# When is an adatom buried before it finds a crystal site?

**Lecturer:** Take a silicon film growing from pure silane at pressure $p$. An adatom must travel a distance $L^*$ to find a crystal site, and the next layer must not bury it first. Let $h$ be the monolayer thickness, $R$ the growth rate as a velocity, $k$ the Boltzmann constant and $T$ the absolute temperature. The model takes

$$D=D_0\,e^{-E_D/kT},\qquad R=A\,p^m e^{-E_R/kT},\qquad m>0,$$

with $D$ the surface diffusion coefficient and all parameters independent of $T$ and $p$. For $E_D>E_R$ and $hD_0>L^{*2}Ap^m$, the transition temperature is

$$T^*=\frac{E_D-E_R}{k\,\ln\!\left[\dfrac{hD_0}{L^{*2}A\,p^m}\right]},$$

and the film is crystalline above it.

**Student:** Heating also speeds up growth, so the adatom is buried sooner. Why should the hot side be the crystalline one?

**Lecturer:** Because the comparison is between two activation energies. The first derivation shows it.

## First route: spreading during a fixed time

**Lecturer:** One monolayer takes the time $t=h/R$. Assume that each adatom is free for exactly this time. On a uniform, isotropic surface, an adatom starting at the origin has the probability density

$$n(r,t)=\frac{1}{4\pi Dt}\,e^{-r^2/4Dt}.$$

Its mean square displacement is

$$\langle r^2\rangle=\int_0^\infty r^2\,n(r,t)\,2\pi r\,dr=4Dt .$$

I define the diffusion length as half the root-mean-square displacement, $L=\tfrac12\sqrt{\langle r^2\rangle}=\sqrt{Dt}$. The growth criterion is $L\ge L^*$.

**Student:** Why half? I could use the whole root-mean-square displacement.

**Lecturer:** You could, if you rename the threshold as well. A required root-mean-square displacement $r^*$ corresponds to $L^*=r^*/2$, so $L^{*2}$ becomes $r^{*2}/4$ in the logarithm. The physical demand, and hence $T^*$, is unchanged.

Now insert $t=h/R$ and form the ratio

$$S(T)=\frac{L^2}{L^{*2}}=\frac{hD}{RL^{*2}}
=\frac{hD_0}{L^{*2}Ap^m}\,e^{-(E_D-E_R)/kT}.$$

With $E_D>E_R$ the exponential rises with $T$, and so does $S$. Burial does get faster, but diffusion gains by a larger factor. The criterion $S\ge1$ is met at and above the temperature where $S=1$. Taking the logarithm there gives

$$\frac{E_D-E_R}{kT^*}=\ln\!\left[\frac{hD_0}{L^{*2}Ap^m}\right],$$

which rearranges to the stated result.

**Student:** And if the logarithm is not positive?

**Lecturer:** Then the prefactor of $S$ is at most 1, while the exponential is below 1 at every finite temperature. So $S<1$ throughout, and this model has no crystalline range. That is why the result carries the condition $hD_0>L^{*2}Ap^m$.

## Second route: a race between capture and burial

**Student:** My objection is to the fixed time. Atoms arrive at random. One adatom may be covered at once and its neighbour much later.

**Lecturer:** Then drop the fixed time and the mean square displacement. Each arriving atom adds thickness $h$ on one site, so growth at rate $R$ means $R/h$ arrivals per site and unit time. Let arrivals be independent and random, and let the first arrival on top of an adatom bury it. Burial then has the constant rate $1/\tau$, with $\tau=h/R$.

Put a straight crystalline edge at $x=0$, with an open terrace at $x>0$. The edge captures every adatom that touches it. Let $u(x)$ be the probability that an adatom starting at $x$ reaches the edge before burial. Motion parallel to the edge does not change $x$, so one coordinate is enough.

In a short time $\delta t$ the adatom survives with probability $1-\delta t/\tau$, to first order, and moves by $+s$ or $-s$ with equal probability, where $s^2=2D\,\delta t$. Hence

$$u(x)=\left(1-\frac{\delta t}{\tau}\right)\frac{u(x+s)+u(x-s)}{2}.$$

Expanding to first order in $\delta t$ gives

$$u=u+\frac{s^2}{2}u''-\frac{\delta t}{\tau}u
\quad\Longrightarrow\quad D\,u''=\frac{u}{\tau}.$$

The general solution is $C_1e^{-x/\Lambda}+C_2e^{x/\Lambda}$ with $\Lambda=\sqrt{D\tau}$. A probability cannot grow without bound, so $C_2=0$. Capture at the edge requires $u(0)=1$, so $C_1=1$ and

$$u(x)=e^{-x/\Lambda}.$$

Define the transition by a capture probability of $1/e$ for an adatom that starts at distance $L^*$. Then $\Lambda=L^*$ at the transition.

**Student:** Now you will take the same logarithm as before.

**Lecturer:** Let us follow the slope instead. Write $\beta=1/kT$ and $y(\beta)=\ln(\Lambda^2/L^{*2})$. Since $\Lambda^2=hD/R$, the two rate laws give

$$\frac{dy}{d\beta}=\frac{d\ln D}{d\beta}-\frac{d\ln R}{d\beta}=-(E_D-E_R).$$

Continue the rate laws mathematically to $\beta=0$, where $D=D_0$ and $R=Ap^m$. Integrating from there to the transition, where $y(\beta^*)=0$, yields

$$0-\ln\!\left[\frac{hD_0}{L^{*2}Ap^m}\right]=-(E_D-E_R)\,\beta^* .$$

With $\beta^*=1/kT^*$ this is the same $T^*$. For $E_D>E_R$, $y$ falls as $\beta$ rises. Above $T^*$ we therefore have $\Lambda>L^*$, and the capture probability at $L^*$ exceeds $1/e$.

**Student:** You chose $1/e$ so that the answers would match.

**Lecturer:** Yes, it is a convention that fixes the meaning of $L^*$. If you demand a capture probability $q$ instead, with $0<q<1$, then $L^*=\Lambda\ln(1/q)$. The argument of the logarithm is multiplied by $[\ln(1/q)]^2$. A larger $q$ makes this factor smaller and raises $T^*$, as long as the logarithm remains positive.

## Silane at two pressures, same surface

**Student:** Put in numbers. What does pressure do?

**Lecturer:** Differentiating the result gives

$$\frac{dT^*}{dp}=\frac{m\,k\,T^{*2}}{p\,(E_D-E_R)}>0 .$$

Higher pressure shortens the time before burial, so the surface must be hotter.

For a model surface, assume $h=$ 0.3 nm, $L^*=$ 1 nm, $D_0=$ 0.5 cm²/s, $E_D=$ 2.4 eV, $E_R=$ 1.7 eV and $m=$ 0.5. Fix $A$ through $Ap^m=R_0(p/p_0)^m$, with assumed values $R_0=$ 0.6 m/s and $p_0=$ 100 Pa. Keep all of these the same at both pressures.

| Silane pressure (Pa) | $T^*$ (K) | $R$ at $T^*$ (nm/s) | $h/R$ at $T^*$ (s) |
|---|---|---|---|
| 20 | 743 | 7.93 × 10⁻⁴ | 378 |
| 200 | 831 | 0.0411 | 7.31 |

**Student:** So one temperature could give both kinds of film?

**Lecturer:** In this model, yes. At 790 K the ratio $S$ is 1.91 at 20 Pa, which means crystalline growth. At 200 Pa it is 0.605, which means amorphous growth. The surface is the same, but the time before burial is different.

The transition temperature climbs with pressure and crosses 790 K near 73 Pa, so a film grown at that temperature is crystalline at lower pressures and amorphous at higher ones. The curve shows $T^*$ against $p$ for the model surface, with $h$, $L^*$, $D_0$, $E_D$, $E_R$, $m$, $R_0$ and $p_0$ held at the values above, and the horizontal line marks 790 K.

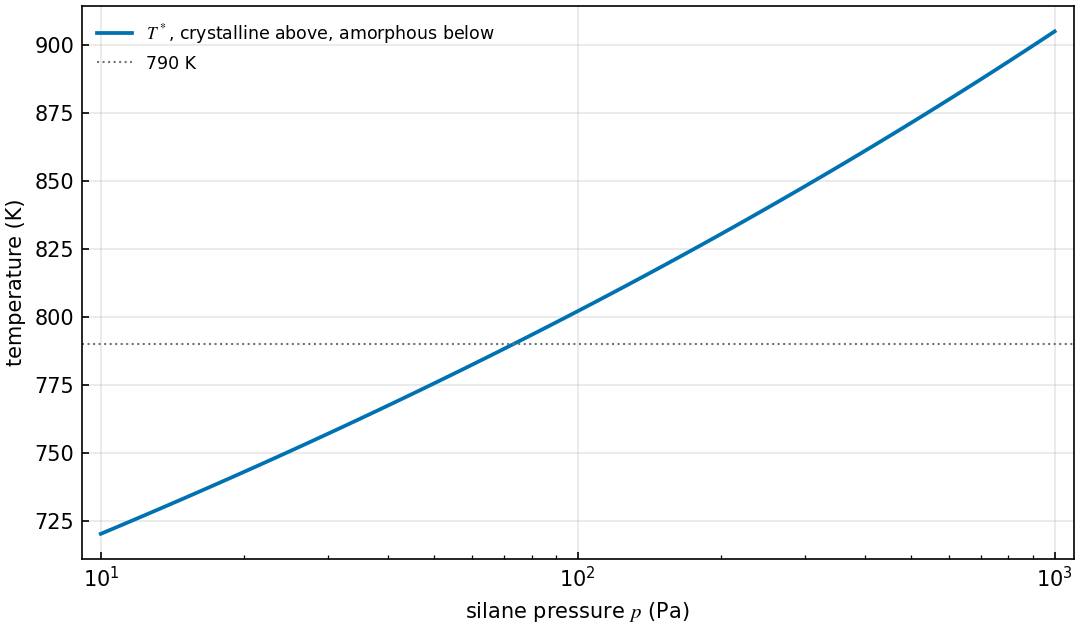

**Student:** And how much hangs on your $1/e$?

**Lecturer:** Demand $q=$ 0.5 at 200 Pa, with $L^*$ unchanged, and the transition moves from 831 K to 898 K. A value of $L^*$ therefore has to be quoted together with its criterion.

## What each route assumes

**Student:** Both routes contain $\sqrt{Dh/R}$. Are they really different?

**Lecturer:** They share the rate laws, a uniform surface, adatoms that neither desorb nor interact, and the time scale $h/R$. Their other premises differ:

- **The first route** assumes a fixed free time $h/R$, isotropic spreading without capture, and a threshold on half the root-mean-square displacement.
- **The second route** assumes random burial with mean time $h/R$, a stationary straight edge that captures on contact, an open terrace, and a threshold of $1/e$ on the capture probability.

You can see the difference by placing the second route's edge at distance $L^*$ in the first route's fixed-time picture. By the reflection principle, the probability of reaching the edge within time $t$ is $\operatorname{erfc}\!\big(L^*/\sqrt{4Dt}\big)$. At the transition $L^*=\sqrt{Dt}$, so this equals $\operatorname{erfc}(1/2)=$ 0.480. Random burial gives $1/e=$ 0.368.

**Student:** So the same $T^*$ goes with two different capture probabilities.

**Lecturer:** Yes. The formula agrees because each criterion sets $L^{*2}=Dh/R$. If both routes had to meet the capture probability $1/e$ at the same distance, the numerical factor inside the logarithm would differ between them. The energy difference in the numerator and the factor $p^m$ inside the logarithm would stay.